# Hybrid functionals as static screened exchange: a wrong attempt and its repair

With the static, homogeneous screening model (2) below, the screened-exchange part of the GW self-energy becomes a sum of short-range (SR) and long-range (LR) fractions of Fock exchange, which we use to define a hybrid functional. The first attempt below at finding these fractions is **wrong**.

## Premises

Take a spin-unpolarised insulator with density matrix $\rho$ per spin. Write $s=|\mathbf r-\mathbf r'|$ and $v=e^2/s$, with $e^2=q_e^2/4\pi\varepsilon_0$. The static Coulomb-hole plus screened-exchange (COHSEX) self-energy is

$$\Sigma(\mathbf r,\mathbf r')=-\rho(\mathbf r,\mathbf r')\,W+\tfrac12\delta(\mathbf r-\mathbf r')\,(W-v).\tag{1}$$

For $W=v$ it is the Fock operator $\Sigma_x$. Assume homogeneous screening, $W(q)=v(q)/\varepsilon(q)$ with $v(q)=4\pi e^2/q^2$, and the model

$$\frac1{\varepsilon(q)}=\frac{g(q)}{\varepsilon_\infty}+1-g(q),\qquad g(q)=e^{-q^2/4\mu^2},\tag{2}$$

where $\varepsilon_\infty>1$ and $\mu>0$. The second term of (1) is then a uniform potential, which cancels from the gap. Split $v$ into

$$v_{\rm SR}=\frac{e^2\operatorname{erfc}(\mu s)}{s},\qquad v_{\rm LR}=\frac{e^2\operatorname{erf}(\mu s)}{s}.\tag{3}$$

If $W=\alpha_{\rm SR}v_{\rm SR}+\alpha_{\rm LR}v_{\rm LR}$, the first term of (1) is $\sum_X\alpha_X\Sigma_x^X$, with $X=\mathrm{SR},\mathrm{LR}$. Define the hybrid by keeping this term and replacing the local remainder with semilocal correlation plus $\sum_X(1-\alpha_X)v_x^X$. The $v_x^X$ are the two parts of the semilocal exchange potential $v_x$.

Hold the orbitals fixed at those of the semilocal calculation, with gap $E_g(0)$ and band edges $\psi_v,\psi_c$. Then

$$E_g=E_g(0)+\alpha_{\rm SR}D_{\rm SR}+\alpha_{\rm LR}D_{\rm LR},\tag{4}$$

$$D_X=\langle\psi_c|\Sigma_x^X-v_x^X|\psi_c\rangle-\langle\psi_v|\Sigma_x^X-v_x^X|\psi_v\rangle .$$

## The attempt (wrong)

1. In (2), $1/\varepsilon$ tends to $1/\varepsilon_\infty$ at small argument and to 1 at large argument.
2. In (3), $v_{\rm SR}$ dominates at small argument and $v_{\rm LR}$ at large argument.
3. Matching small with small and large with large gives $\alpha_{\rm SR}=1/\varepsilon_\infty$ and $\alpha_{\rm LR}=1$.
4. Equation (4) becomes $E_g^{\rm wrong}=E_g(0)+D_{\rm SR}/\varepsilon_\infty+D_{\rm LR}$.

**Predict:** what should the Fock fraction become as $\mu\to\infty$, and what does the attempt give?

## The symptom

At fixed $q$, this limit sends $g\to1$, so $W=v/\varepsilon_\infty$. The nonlocal term of (1) is then $-\rho v/\varepsilon_\infty=\Sigma_x/\varepsilon_\infty$. This is a global hybrid, with

$$\alpha=\frac1{\varepsilon_\infty},\qquad E_g(\alpha)=E_g(0)+\alpha D,\tag{5}$$

where $D=D_{\rm SR}+D_{\rm LR}$ is the gap matrix element of $\Sigma_x-v_x$.

In the same limit $v_{\rm LR}\to v$ at every $s>0$, so the attempt gives $\alpha=1$: the dielectric constant has vanished from its answer. At finite $\mu$ the symptom is $W^{\rm wrong}/v\to1$ as $s\to\infty$. Distant charges interact as in vacuum, although we put in $\varepsilon(0)=\varepsilon_\infty$.

**Predict:** which of the four lines fails?

## The faulty line

Line 3 fails. The argument in line 1 is a wave number, while that in line 2 is a distance. Connecting them requires a Fourier transform.

**Predict:** is $v(q)g(q)$ the transform of $v_{\rm SR}$ or of $v_{\rm LR}$?

## The mended derivation

Integrating over angles first gives

$$\int\!\frac{d^3q}{(2\pi)^3}\,v(q)g(q)\,e^{i\mathbf q\cdot\mathbf s}=\frac{2e^2}{\pi}\int_0^\infty\! g(q)\frac{\sin qs}{qs}\,dq=\frac{e^2\operatorname{erf}(\mu s)}{s}.\tag{6}$$

The small-$q$ weight $g$ therefore belongs to $v_{\rm LR}$, and $1-g$ to $v_{\rm SR}$. Equation (2) yields

$$W=v_{\rm SR}+\frac{v_{\rm LR}}{\varepsilon_\infty},\qquad \boxed{\alpha_{\rm SR}=1,\quad\alpha_{\rm LR}=\frac1{\varepsilon_\infty}}$$

$$E_g=E_g(0)+D_{\rm SR}+\frac{D_{\rm LR}}{\varepsilon_\infty}.$$

Now $W/v\to1/\varepsilon_\infty$ at large $s$, and $\mu\to\infty$ restores (5). Subtracting from line 4 gives the error,

$$E_g^{\rm wrong}-E_g=\left(1-\frac1{\varepsilon_\infty}\right)(D_{\rm LR}-D_{\rm SR}).\tag{7}$$

## The size of the error

For silicon take $\varepsilon_\infty$ = 11.7, the compiled static value at 300 K (Ioffe Institute), with the premise that the screening is wholly electronic. Then $\alpha_{\rm LR}$ = 0.0855. The attempt makes long-range exchange 11.7 times too strong and short-range exchange too weak by the same factor.

To evaluate (7), assume a model solid of identical bonds with no hopping between them. Each bond has two normalised real Gaussian lobes $a,b$, a distance $d$ apart, whose densities have variance $\sigma^2$ per axis. Set products of different lobes to zero, fill $\psi_v=(a+b)/\sqrt2$ and leave $\psi_c=(a-b)/\sqrt2$ empty.

**Predict:** does $v_x^X$ contribute to $D_X$?

Both orbitals have density $(a^2+b^2)/2$, so local potentials cancel. Let $U_X$ be the interaction of a lobe density with itself through $v_X$, and $V_X$ that between the two lobes. Since $\psi_c\psi_v=(a^2-b^2)/2$, the exchange elements are $-(U_X+V_X)/2$ for $\psi_v$ and $-(U_X-V_X)/2$ for $\psi_c$. Hence $D_X=V_X$.

The two Gaussian densities add a factor $e^{-q^2\sigma^2}$ to the integrand of (6), taken at $s=d$, so

$$D=\frac{e^2}{d}\operatorname{erf}\frac{d}{2\sigma},\qquad D_{\rm LR}=\frac{e^2}{d}\operatorname{erf}(\nu d),\qquad \frac1{\nu^2}=\frac1{\mu^2}+4\sigma^2 .$$

Assume $d$ = 2 Å, $\sigma$ = 0.4 Å and $\mu$ = 1 Å⁻¹. Then $D_{\rm LR}$ = 7.00 eV and $D_{\rm SR}$ = 0.193 eV.

| Scheme | $\alpha_{\rm SR}$ | $\alpha_{\rm LR}$ | $E_g-E_g(0)$ in eV |
|---|---|---|---|
| Global hybrid (5) | 0.0855 | 0.0855 | 0.615 |
| Mended range separation | 1 | 0.0855 | 0.792 |
| Wrong attempt | 0.0855 | 1 | 7.02 |

The slip makes the model's gap too large by **6.23 eV**. This is 5.6 times silicon's entire gap of 1.12 eV (compiled value at 300 K, Wing 2021).

**Predict:** could the gap alone hide the slip?

It could: (7) vanishes when $D_{\rm LR}=D_{\rm SR}$, which in this model occurs at $\mu$ = 0.243 Å⁻¹. The large-distance limit of $W/v$ exposes the swap at every $\mu>0$.

The mended and wrong gap shifts run in opposite directions and agree only where they cross, at $\mu$ = 0.243 Å⁻¹. As $\mu$ grows, the mended shift falls from the full Fock value $D$ = 7.20 eV to the global-hybrid value $D/\varepsilon_\infty$ = 0.615 eV, while the attempt climbs from $D/\varepsilon_\infty$ to $D$. Both curves are $E_g-E_g(0)$ for the bond model, with $d$ = 2 Å, $\sigma$ = 0.4 Å and $\varepsilon_\infty$ = 11.7 held fixed.

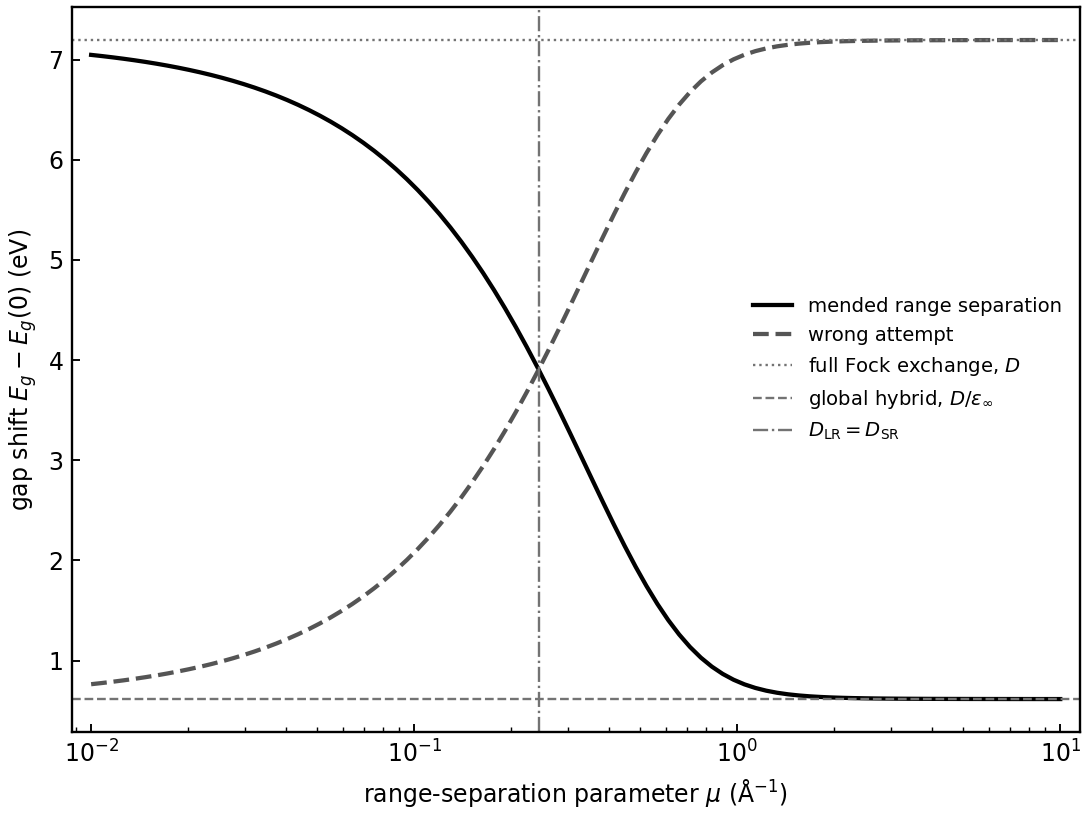

